# Isotropy in the two-thirds bound for grain-boundary diffusion

In a statistically isotropic polycrystal with thin, fast boundaries, the boundaries add at most two thirds of the permeability they would add as slabs parallel to the flux. The factor 2/3 is an average over boundary normals, so it changes when the grains are elongated along a common axis.

## Premises and the bound

The grains have diffusivity $D$. The boundaries are flat facets of thickness $\delta$, diffusivity $D_b$ and volume fraction $g$. The dopant is in local equilibrium: its concentration in a boundary is $s$ times that in the adjacent grain. We take $D$, $D_b$ and $s$ as constant scalars, the state as steady, and the sample as large compared with a grain.

Let $u$ be the concentration in the grains and the concentration divided by $s$ in the boundaries. Then $u$ is continuous and the flux is $\mathbf J=-p\nabla u$, with $p=D$ in the grains and $p=P_b=sD_b$ in the boundaries. Volume averages define the effective permeability tensor through $\langle\mathbf J\rangle=-\mathbf P\langle\nabla u\rangle$.

For an isotropic network $\mathbf P$ is a scalar $P$, and for $P_b>D$ the Hashin–Shtrikman upper bound reads

$$P-D\le\frac{g\,(P_b-D)(2P_b+D)}{(3-g)P_b+gD}.\tag{1}$$

For $g\ll1$ and $D\ll P_b$ the right side becomes $\tfrac23\,g\,sD_b$. Parallel slabs give $g\,sD_b$ in the same limit.

## Where isotropy enters

Impose a mean gradient $G$ along a unit vector $\mathbf e$ and write $P_e=\mathbf e\cdot\mathbf P\mathbf e$. By Dirichlet's principle, $P_eG^2$ is the minimum of $\langle p|\nabla u|^2\rangle$ over continuous fields with that mean gradient. Any trial field therefore gives an upper bound.

Choose $u=G\,\mathbf e\cdot\mathbf r$ on the mid-plane of each facet, hold it constant across the facet's thickness, and interpolate through grains and junctions. To leading order in $g$, the grains contribute $DG^2$. In a facet with unit normal $\mathbf n$, the gradient is the projection of $G\mathbf e$ onto the facet, with square $G^2[1-(\mathbf n\cdot\mathbf e)^2]$. Junctions fill a volume fraction of order $g^2$. To leading order in $g$ and $D/P_b$,

$$P_e-D\le f_e\,g\,sD_b,\qquad f_e=1-\langle(\mathbf n\cdot\mathbf e)^2\rangle_S,\tag{2}$$

where $\langle\cdot\rangle_S$ averages over boundary area. Since $n_x^2+n_y^2+n_z^2=1$, any network obeys

$$f_x+f_y+f_z=2.\tag{3}$$

**Isotropy enters at this step:** it makes the three factors equal, so each is 2/3. The average concerns boundary normals. Crystal axes do not appear in it, so their random orientation does not by itself fix $f_e$.

## The first correction

Stretch the mid-planes of an isotropic network by a factor $\lambda=e^{\varepsilon}$ along $z$, keeping the thickness $\delta$. A uniform rescaling, which leaves the normals unchanged, restores the original $g$.

Before the stretch, $\mu=|n_z|$ is uniformly distributed on $[0,1]$. The stretch turns the area vector $\mathbf n\,dS$ into $(\lambda n_x,\lambda n_y,n_z)\,dS$. The area is multiplied by

$$w=\sqrt{\lambda^2(1-\mu^2)+\mu^2},$$

and the new normal has $n_z^2=\mu^2/w^2$. Weighting with the new area gives

$$f_z=1-\frac{\int_0^1(\mu^2/w)\,d\mu}{\int_0^1 w\,d\mu}.$$

To first order in $\varepsilon$, $w=1+\varepsilon(1-\mu^2)$. The numerator is then $\tfrac13-\tfrac{2}{15}\varepsilon$ and the denominator is $1+\tfrac23\varepsilon$. With (3) and the symmetry about $z$,

$$f_z=\frac23+\frac{16}{45}\varepsilon,\qquad f_x=f_y=\frac23-\frac{8}{45}\varepsilon.\tag{4}$$

**The bound along the long axis rises by the fraction $8\varepsilon/15$**, and the transverse bound falls by half that fraction.

For $\lambda>1$ the integrals also have a closed form. The denominator is $(A+1)/2$ and the numerator is $(A-1)/[2(\lambda^2-1)]$, so

$$f_z=1-\frac{A-1}{(\lambda^2-1)(A+1)},\qquad A=\frac{\lambda^2\arccos(1/\lambda)}{\sqrt{\lambda^2-1}}.\tag{5}$$

As $\lambda\to\infty$, $f_z\to1$: long columns recover the parallel-slab value.

## A network that exceeds two thirds

Consider a rectangular lattice of grains measuring $a\times a\times\lambda a$. The walls parallel to $z$ have volume fraction $2\delta/a$ and the cross walls $\delta/(\lambda a)$, so $f_z=2\lambda/(2\lambda+1)$. The parallel walls run straight through the sample and contribute $(2\delta/a)P_b=f_z\,gP_b$. This network attains (2) and exceeds the two-thirds value for $\lambda>1$. Its expansion is $f_z=\tfrac23+\tfrac29\varepsilon$, so the first-order coefficient depends on the distribution of normals.

The stretch factor $\lambda$ runs along the logarithmic axis of the plot, which shows the factors in (2) for the stretched isotropic network and $f_z$ for the rectangular lattice, all starting from 2/3 at $\lambda=1$. In the stretched network $f_z$ rises toward the parallel-slab value 1, staying above that of the lattice, while $f_x$ falls toward 1/2. The first correction (4) is the straight tangent at $\lambda=1$; it overestimates (5) and passes the slab value at $\lambda$ = 2.55.

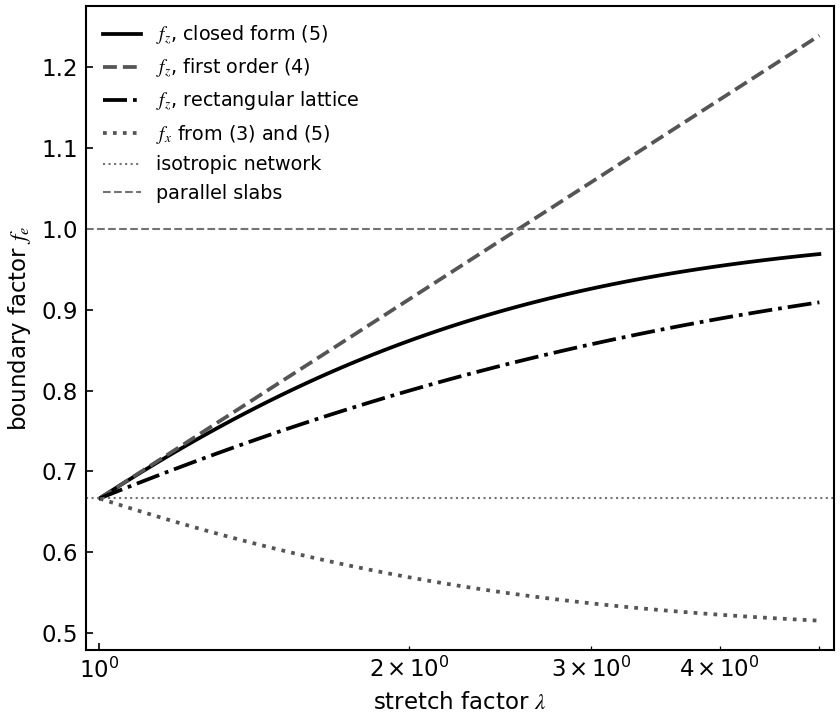

## Size for arsenic in polysilicon

We model arsenic in a thick film of low-pressure CVD polysilicon with random crystal orientations as the stretched isotropic network, with $z$ along the film normal. All parameters are assumed, and the results belong to this model:

- $D$ = 10⁻¹⁵ cm²/s, $D_b$ = 10⁻¹¹ cm²/s and $s$ = 100;
- $\delta$ = 0.5 nm and a boundary area per volume of $3/d$ with $d$ = 100 nm, so that $g=3\delta/d$ = 0.0150;
- the stretch factors in the table.

| $\lambda$ | $f_z$ from (4) | $f_z$ from (5) | $f_x$ from (3) and (5) |
|---|---|---|---|
| 1.1 | 0.701 | 0.700 | 0.650 |
| 1.5 | 0.811 | 0.794 | 0.603 |
| 2 | 0.913 | 0.862 | 0.569 |

For equiaxed grains ($\lambda=1$) the correction vanishes, and the boundary contribution is at most 1.00 × 10⁻¹¹ cm²/s. At $\lambda$ = 1.5, the first correction raises the bound through the film by 21.6 %. The closed form gives 19.1 %, or a bound of 1.19 × 10⁻¹¹ cm²/s, still below the parallel-slab value of 1.50 × 10⁻¹¹ cm²/s. The in-plane bound drops to 9.04 × 10⁻¹² cm²/s.

Keeping isotropy and retaining finite $g$ and $D/P_b$ in (1) raises the bound by 0.50 %. By (4), an elongation of 0.95 % has the same effect. For each stretch in the table, grain shape is therefore the larger correction.